**The line under comment.** A sphere of radius $R$ at distance $D\ll R$ from a flat film has the DLVO energy

$$V(D)=R\left(B\,\mathrm e^{-\kappa D}-\frac{A}{6D}\right),\qquad B=64\pi\varepsilon\left(\frac{kT}{zq}\right)^2g_1g_2,\qquad g_j=\tanh\frac{zq\psi_j}{4kT}.$$

Its barrier top falls to zero energy at $\kappa_*D=1$, with

$$\kappa_*=\frac{6B}{\mathrm eA}=\frac{384\,\pi\varepsilon}{\mathrm eA}\left(\frac{kT}{zq}\right)^2g_1g_2 .$$

Here $q$ is the elementary charge, $\mathrm e$ is Euler's number, $A>0$ is the Hamaker constant, and $\psi_1,\psi_2$ are the magnitudes of two surface potentials of like sign. Energy is zero at infinite separation.

**The problem.** A model silica sphere approaches a model silicon nitride film in magnesium sulfate solution at pH 10. The salt is treated as fully dissociated, $z=2$. The base that sets the pH adds no screening in the model, and the solution is assumed free of precipitate. Potentials and $A$ are taken as independent of salt concentration, and the energy above is assumed to hold down to the barrier top. The relative permittivity of the solution is assumed to be 78.

The following readings were made for this exercise and rounded as data are. Energies come from force curves integrated inward from large separation; 1 aJ is $10^{-18}$ J.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Temperature $T$ | 298 K | taken as zero |
| Sphere radius $R$ | 1000 nm | taken as zero |
| Silica potential $\psi_1$ | 30 mV | 1 mV |
| Salt concentration $c_*$ at which the top is at zero | 9.9 mol/m³ | 0.3 mol/m³ |
| Lower salt concentration $c_1$ | 2.5 mol/m³ | taken as zero |
| Barrier top $E$ at $c_1$ | 1.08 aJ | 0.03 aJ |

Find $A$ and the nitride potential $\psi_2$.

### Comment 1, at "64π": where did the ion density go?

For weakly overlapping double layers, the pressure between plates is $64\,n\,kT\,g_1g_2\,\mathrm e^{-\kappa h}$, where $n$ is the number density of each ion in the bulk. Integrating from $D$ to infinity gives the plate energy per area. The Derjaguin approximation multiplies this by $2\pi R$ to give the sphere's force, and a second integration gives its energy. Together the two integrations divide by $\kappa^2$, and

$$\kappa^2=\frac{2z^2q^2n}{\varepsilon kT},\qquad n=N_{\mathrm A}c,$$

cancels $n$. Salt therefore enters $V$ through the exponent alone when the potentials are fixed. The same two integrations turn the nonretarded plate pressure $-A/(6\pi h^3)$ into $-AR/(6D)$.

### Comment 2, at "κD = 1": why this point is the top

The condition $V\le0$ at every $D$ is equivalent to

$$D\,\mathrm e^{-\kappa D}\le\frac{A}{6B}.$$

The left side has its maximum, $1/(\mathrm e\kappa)$, at $D=1/\kappa$. Equality there gives $\kappa_*=6B/(\mathrm eA)$. The radius cancels because it multiplies both terms.

### Comment 3, at "barrierless": measured from where?

Put $x=\kappa D$ and $s=\kappa/\kappa_*=\sqrt{c/c_*}$. Then

$$\frac{V}{BR}=\mathrm e^{-x}-\frac{s}{\mathrm e\,x},\qquad V'=0\;\Rightarrow\;x^2\mathrm e^{1-x}=s .$$

At a stationary point the second derivative with respect to $x$ is $BR\,\mathrm e^{-x}(1-2/x)$, so a point with $x<2$ is a maximum and one with $x>2$ is a minimum. Substituting the stationary condition gives the energy at either point:

$$V=BR\,(1-x)\,\mathrm e^{-x}.$$

At $s=1$ the top lies at $x=1$ with zero energy, while an outer minimum lies at $x=$ 3.51. A sphere that has settled in this minimum still has to climb $(x-1)\mathrm e^{-x}BR$. "Barrierless" thus refers to the energy at infinite separation. The maximum and the minimum merge at $x=2$, where $s=4/\mathrm e$, so the climb disappears at $c=(16/\mathrm e^2)c_*$, which is 2.17 times $c_*$.

The top stands above zero at the lower salt concentration $c_1$, touches zero at $c_*$ with a minimum still outside it, and is gone at $(16/\mathrm e^2)c_*$, where the energy falls all the way inward. The curves show $V/(BR)$ against $x=\kappa D$ for $s=$ 0.503, $s=1$ and $s=4/\mathrm e$, with $A$, $B$ and $R$ held fixed.

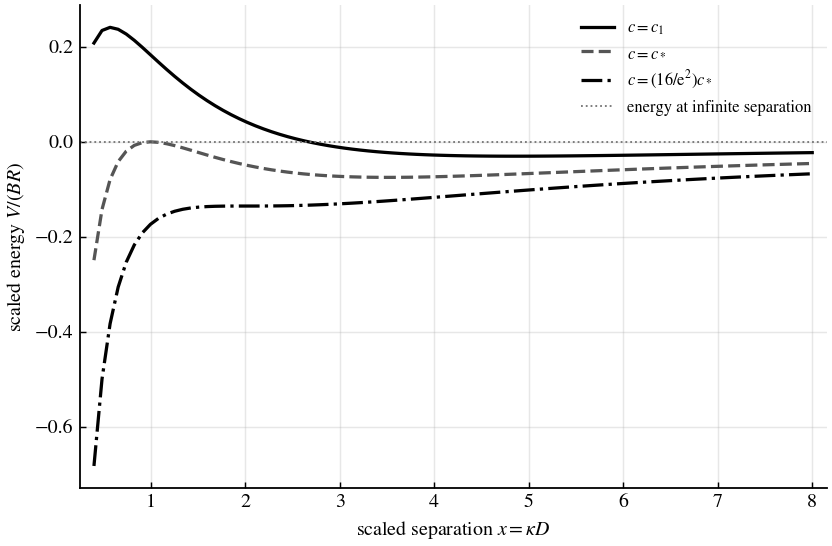

### Comment 4, at "solve for A": one critical concentration is not enough

The reading $c_*$ fixes $\kappa_*$ and hence the ratio $B/A$. The barrier height at $c_1$ supplies the missing scale.

1. The critical screening length is $1/\kappa_*=$ 1.52 nm.
2. With $s=\sqrt{c_1/c_*}=$ 0.503, solve $x^2\mathrm e^{1-x}=s$ on $0<x<1$. The left side rises from 0 to 1 there, so the root is unique: $x=$ 0.572.
3. The height formula gives $B=E/[R(1-x)\mathrm e^{-x}]=$ 4.48 pJ/m.
4. The critical condition gives $A=6B/(\mathrm e\kappa_*)=$ 15.1 zJ, where 1 zJ is $10^{-21}$ J.
5. The silica potential gives $g_1=$ 0.526. Dividing $B$ by $64\pi\varepsilon(kT/zq)^2g_1$ leaves $g_2=$ 0.372. This is below 1, so a real potential exists:

$$\psi_2=\frac{4kT}{zq}\,\operatorname{artanh}g_2 ,$$

which equals 20.1 mV in magnitude.

With these parameters, the climb out of the outer minimum at $c_*$ is 81.5 $kT$. An onset of deposition counted from spheres held in that minimum would therefore be a different datum from the $c_*$ used here.

### Comment 5, at "± error": how the data errors carry through

Differentiating $\ln s=2\ln x+1-x$ gives $\mathrm dx=x\,\mathrm d\ln s/(2-x)$. The logarithm of $(1-x)\mathrm e^{-x}$ has the derivative $-(2-x)/(1-x)$. The factor $2-x$ cancels, and with $\mathrm d\ln s=-\tfrac12\,\mathrm d\ln c_*$,

$$\mathrm d\ln B=\mathrm d\ln E-\frac{x}{2(1-x)}\,\mathrm d\ln c_* .$$

Since $A\propto B/\sqrt{c_*}$,

$$\mathrm d\ln A=\mathrm d\ln E-\frac{1}{2(1-x)}\,\mathrm d\ln c_* .$$

For the potential, write $u_j=zq\psi_j/(2kT)$. From $g_j=\tanh(u_j/2)$ follows $\mathrm d\ln g_j=\mathrm du_j/\sinh u_j$, so

$$\mathrm d\psi_2=\frac{2kT}{zq}\sinh u_2\;\mathrm d\ln B-\frac{\sinh u_2}{\sinh u_1}\,\mathrm d\psi_1 .$$

For independent errors, to first order, the squares of the separate contributions add:

- $A=$ 15.1 ± 0.7 zJ
- $\psi_2=$ 20.1 ± 1.0 mV

The coefficient of $\mathrm d\ln c_*$ in $\mathrm d\ln A$ is −1.17 here. It diverges as $x\to1$, so a height read close to the critical concentration fixes $A$ poorly. Both results rise with $E$ and fall with $c_*$, hence their errors are positively correlated.

### Comment 6, at "z⁻⁶": concentration or ionic strength?

Inserting $\kappa_*$ into the screening law gives

$$c_*=\frac{\varepsilon kT\,\kappa_*^2}{2N_{\mathrm A}z^2q^2}\;\propto\;\frac{(g_1g_2)^2}{z^6}$$

at fixed $T$, $\varepsilon$ and $A$. At saturated potentials $g_j\to1$, and $c_*\propto z^{-6}$. The ionic strength of a $z{:}z$ salt is $I=z^2c$, so its critical value scales as $z^{-4}$. For the data above, $I_*=$ 39.6 mol/m³.

At finite fixed potentials $g_j$ also depends on $z$. Treating $z$ as continuous, the local exponent is

$$\frac{\mathrm d\ln c_*}{\mathrm d\ln z}=-6+2\left(\frac{u_1}{\sinh u_1}+\frac{u_2}{\sinh u_2}\right).$$

It runs from $-2$ for small potentials to $-6$ for saturated ones. The given $\psi_1$ and the inferred $\psi_2$ yield −2.58 at $z=2$, so the saturated law does not describe this model pair.